# Capillary levelling rate of a resist film during reflow

**Student:** A softened resist film has a ripple on its top surface, and surface tension flattens it. Which premises turn that into a decay rate?

**Lecturer:** These:

1. The resist is an incompressible Newtonian liquid of constant viscosity $\eta$ and mean thickness $h$. It lies on a flat, rigid substrate with no slip.
2. Inertia, gravity and long-range forces between the film's two faces are left out.
3. The surface tension $\gamma$ is uniform and constant. The gas above has uniform pressure and exerts no shear.
4. The flow is two-dimensional and periodic along the film, and so is its pressure.
5. The ripple is small: its amplitude $A$ satisfies $kA\ll1$ and $A\ll h$, where $k>0$ is its wavenumber.

Let $x$ run along the film and $z$ upward from the substrate at $z=0$. The top surface is

$$z=h+\zeta(x,t),\qquad \zeta=A(t)\cos kx .$$

The velocity components are $u$ along $x$ and $w$ along $z$, and $p$ is the pressure above that of the gas. Premises 1 and 2 give the Stokes equations:

$$\eta\nabla^2u=\partial_xp,\qquad \eta\nabla^2w=\partial_zp,\qquad \partial_xu+\partial_zw=0 .$$

**Student:** They contain no time derivative. How can they describe a decay?

**Lecturer:** Time enters through the moving surface. At each instant the surface shape fixes the flow, and the flow then moves the surface. A liquid particle on the surface stays on it, so

$$\partial_t\zeta+u\,\partial_x\zeta=w\qquad\text{at } z=h+\zeta .$$

## Conditions at the surface

**Student:** That condition holds on a wavy line whose shape is changing. You can't solve the equations in a flat strip and call it the same problem.

**Lecturer:** To first order in $A$ I can. With $A=0$ the film is at rest and $p=0$, so $u$, $w$ and $p$ are themselves of first order in $A$. Moving a condition from $h+\zeta$ to $h$ changes $w$ by $\zeta\,\partial_zw$ plus higher terms, and this is of second order. The product $u\,\partial_x\zeta$ is of second order too. What remains is

$$\partial_t\zeta=w\qquad\text{at } z=h .$$

**Student:** And the stresses? The surface normal is tilted.

**Lecturer:** The normal is proportional to $(-\partial_x\zeta,\,1)$ and the tangent to $(1,\,\partial_x\zeta)$. With $\sigma$ the stress tensor, zero tangential stress reads

$$\sigma_{xz}\left[1-(\partial_x\zeta)^2\right]+\partial_x\zeta\,(\sigma_{zz}-\sigma_{xx})=0 .$$

The stresses are of first order, so the terms with $\partial_x\zeta$ are of second order or higher. This leaves $\sigma_{xz}=0$, or

$$\partial_zu+\partial_xw=0\qquad\text{at } z=h .$$

For the normal stress, the Young–Laplace law puts the liquid under a crest at a higher pressure than the gas. The curvature is $-\partial_x^2\zeta$ to first order, counted positive at a crest, so

$$p-2\eta\,\partial_zw=-\gamma\,\partial_x^2\zeta=\gamma k^2A\cos kx\qquad\text{at } z=h .$$

At the substrate, $u=w=0$.

## Reducing the flow to one function

**Student:** Now you'll guess a cosine for everything. Why should the flow follow your guess?

**Lecturer:** Because a solution of this problem is unique, so one that meets every condition is the flow. Take two solutions for the same surface. Their difference obeys the Stokes equations with no slip below and zero stress above. The work done on it at the substrate and the top vanishes, and the work at the two ends of a period cancels. Its viscous dissipation is therefore zero, and so is its strain rate. It is a rigid motion, which no slip reduces to rest. Its pressure is then constant, and zero normal stress at the top makes that constant zero.

So try

$$w=W(z)\cos kx,\qquad u=U(z)\sin kx,\qquad p=P(z)\cos kx .$$

Incompressibility gives $kU+W'=0$, hence $U=-W'/k$. The $x$ equation reads $\eta(U''-k^2U)=-kP$, so

$$P=\frac{\eta}{k^2}\left(W'''-k^2W'\right).$$

Putting this into the $z$ equation, $\eta(W''-k^2W)=P'$, gives

$$W''''-2k^2W''+k^4W=0 .$$

Now use the scaled height $s=kz$, with $q=kh$ at the surface, and let a subscript $s$ denote a derivative with respect to $s$. The equation becomes

$$W_{ssss}-2W_{ss}+W=0 .$$

Its characteristic polynomial is $(r^2-1)^2$, with double roots at $r=\pm1$. The general solution is therefore a combination of $\cosh s$, $\sinh s$, $s\cosh s$ and $s\sinh s$.

## Fixing the constants

**Student:** Four functions, four constants. Where do the four conditions come from?

**Lecturer:** Two from the substrate and two from the stresses. At $s=0$, $w=0$ means $W=0$, which removes $\cosh s$. Next, $u=0$ means $W_s=0$, which makes the coefficients of $\sinh s$ and $s\cosh s$ opposite. Thus

$$W=B(\sinh s-s\cosh s)+D\,s\sinh s .$$

The derivatives are

$$\begin{aligned}
W_s&=-B\,s\sinh s+D(\sinh s+s\cosh s),\\
W_{ss}&=-B(\sinh s+s\cosh s)+D(2\cosh s+s\sinh s),\\
W_{sss}&=-B(2\cosh s+s\sinh s)+D(3\sinh s+s\cosh s).
\end{aligned}$$

Zero shear stress says $U'-kW=0$ at the surface. With $U=-W'/k$ this is $W_{ss}+W=0$ at $s=q$, or

$$-2Bq\cosh q+2D(\cosh q+q\sinh q)=0 .$$

It is satisfied by setting, with one remaining constant $N$,

$$B=N(\cosh q+q\sinh q),\qquad D=Nq\cosh q .$$

**Student:** So surface tension has to fix $N$.

**Lecturer:** Yes, through the normal stress. In scaled form $P=\eta k(W_{sss}-W_s)$ and $2\eta W'=2\eta kW_s$, so at $s=q$

$$W_{sss}-3W_s=\frac{\gamma kA}{\eta}.$$

Insert the derivatives. The terms $3D\sinh q$ cancel, leaving

$$\begin{aligned}
W_{sss}-3W_s&=2B(q\sinh q-\cosh q)-2Dq\cosh q\\
&=2N\left[q^2\sinh^2q-\cosh^2q-q^2\cosh^2q\right]\\
&=-2N\left(\cosh^2q+q^2\right),
\end{aligned}$$

where the last line uses $\cosh^2q-\sinh^2q=1$. Therefore

$$N=-\frac{\gamma kA}{2\eta\,(\cosh^2q+q^2)} .$$

## The rate

**Student:** The sign of $N$ is negative. Does that make the crest sink?

**Lecturer:** That depends on the factor multiplying $N$ in the surface velocity:

$$\begin{aligned}
W(q)&=N\left[(\cosh q+q\sinh q)(\sinh q-q\cosh q)+q^2\sinh q\cosh q\right]\\
&=N\left[\sinh q\cosh q-q(\cosh^2q-\sinh^2q)\right]\\
&=N(\sinh q\cosh q-q).
\end{aligned}$$

The kinematic condition is $dA/dt=W(q)$. Hence $dA/dt=-GA$, with

$$G=\frac{\gamma k}{2\eta}\,\frac{\sinh q\cosh q-q}{\cosh^2q+q^2}.$$

Multiply numerator and denominator by 2, and use $2\sinh q\cosh q=\sinh2q$ and $2\cosh^2q=\cosh2q+1$:

$$\boxed{\,G=\frac{\gamma k}{2\eta}\,\frac{\sinh2kh-2kh}{\cosh2kh+1+2k^2h^2}\,}$$

The power series of $\sinh2q$ starts with $2q$ and continues with positive terms. So $G>0$, the crest sinks, and $A(t)=A(0)\,e^{-Gt}$.

**Student:** A lost factor of 2 in the normal stress would still give a tidy decay. Convince me another way.

**Lecturer:** Use energy. The surface energy lost must equal the heat produced by viscosity. Per unit substrate area, the ripple's extra surface energy is $\gamma$ times the mean of $(\partial_x\zeta)^2/2$, which is $\gamma k^2A^2/4$. It falls at the rate $G\gamma k^2A^2/2$.

The dissipation per volume is $\eta[2(\partial_xu)^2+2(\partial_zw)^2+(\partial_zu+\partial_xw)^2]$. Averaging over $x$ and integrating over the thickness gives

$$\Phi=\frac{\eta k}{2}\,J,\qquad J=\int_0^q\left[4W_s^2+(W_{ss}+W)^2\right]ds .$$

**Student:** That integral looks worse than the original problem.

**Lecturer:** Two integrations by parts remove it. First,

$$\int_0^q(W_{ss}+W)W_{ss}\,ds=-\int_0^q(W_{sss}+W_s)W_s\,ds ,$$

because $W_s=0$ at the bottom and $W_{ss}+W=0$ at the top. So

$$J=\int_0^q\left[(3W_s-W_{sss})W_s+(W_{ss}+W)W\right]ds .$$

Integrate the first product by parts, with $W=0$ at the bottom:

$$J=\left[(3W_s-W_{sss})W\right]_{s=q}+\int_0^q(W_{ssss}-2W_{ss}+W)W\,ds .$$

The last integral vanishes by the differential equation. With the surface values found above,

$$J=2N^2(\cosh^2q+q^2)(\sinh q\cosh q-q).$$

Inserting $N$ gives

$$\Phi=\frac{\gamma^2k^3A^2}{4\eta}\,\frac{\sinh q\cosh q-q}{\cosh^2q+q^2}=\frac{G\gamma k^2A^2}{2}.$$

The two sides of the energy balance agree, including the factor of 2.

## Thin and deep films

**Student:** For a thin film I would have written $\gamma h^3k^4/(3\eta)$. Is your formula in conflict with that?

**Lecturer:** No, it contains it. For $q\ll1$, $\sinh2q-2q=\tfrac43q^3+\dots$, and the denominator tends to 2. The fraction tends to $\tfrac23q^3$, so

$$G\to\frac{\gamma k}{2\eta}\cdot\frac{2k^3h^3}{3}=\frac{\gamma h^3k^4}{3\eta}\qquad(kh\ll1).$$

For $q\gg1$, divide numerator and denominator by $e^{2q}/2$:

$$\frac{\sinh2q-2q}{\cosh2q+1+2q^2}=\frac{1-4q\,e^{-2q}-e^{-4q}}{1+2(1+2q^2)e^{-2q}+e^{-4q}}\to1 ,$$

and therefore

$$G\to\frac{\gamma k}{2\eta}\qquad(kh\gg1).$$

**Student:** The thickness has vanished from the second limit. How can the ripple not care where the substrate is?

**Lecturer:** Look at how far down the flow reaches. At a depth $d=h-z$ put $s=q-kd$ and let $q$ grow at fixed $kd$. The leading exponentials in $W$ give

$$W\to\frac N4\,e^{q+s}\left[(1+q)(1-s)+qs\right]=\frac N4\,e^{2q-kd}(1+kd).$$

Dividing by the surface value, which tends to $Ne^{2q}/4$, yields

$$\frac{W(z)}{W(h)}\to(1+kd)\,e^{-kd}.$$

The vertical motion fades over a depth of order $1/k$. When $h$ is many times $1/k$, the substrate lies below the moving liquid.

**Student:** Does the substrate ever speed the levelling up?

**Lecturer:** Subtract the numerator of the boxed fraction from its denominator. The difference is $1+2q+2q^2+e^{-2q}$, which is positive. The fraction is therefore below 1 at every thickness, and $G$ stays below its deep-film value for the same $k$, $\gamma$ and $\eta$.

The plot below shows the boxed fraction, which is $G$ in units of $\gamma k/(2\eta)$, against $kh$, together with its two limits. The full curve leaves the thin-film line and bends over to the deep-film value, staying below both. Where the two limits cross, at $kh=1.14$, the fraction is only 0.30, so neither limit serves there.

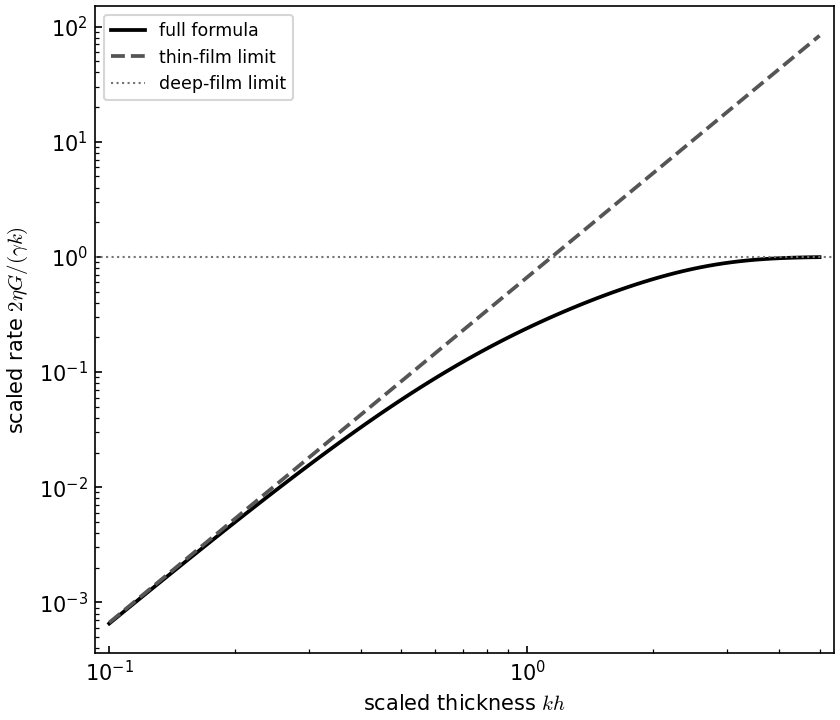

## A film with a fine ripple

**Student:** Then give me numbers. My novolac film is 1000 nm thick, and the ripples on its top surface have a lateral period of 200 nm. Which limit applies?

**Lecturer:** The wavenumber is $k=2\pi/\lambda$, with $\lambda$ the lateral period, so

$$kh=\frac{2\pi h}{\lambda}=31.4.$$

This is the deep side. The boxed fraction differs from 1 by 2.1 × 10⁻²⁴.

For the rate, I take a model film with an assumed surface tension of 0.03 N/m, an assumed viscosity of 10⁶ Pa s and an assumed initial ripple amplitude of 2 nm. The times that follow belong to this model and not to novolac as a material. The small-ripple premise is met with $kA=0.0628$ and $A/h=0.00200$ at the start.

The boxed formula gives

$$G=0.471\ \text{s}^{-1},\qquad \frac1G=2.12\ \text{s}.$$

The amplitude falls to one tenth of its initial value after $\ln(10)/G=4.89$ s, when it is 0.200 nm.

**Student:** And if I had used my thin-film formula?

**Lecturer:** It would give 9740 s$^{-1}$, which is 2.07 × 10⁴ times the rate from the full formula. The film is thin on the scale of a wafer, but the length that counts here is $1/k=31.8$ nm, and the film is 31.4 times as thick as that.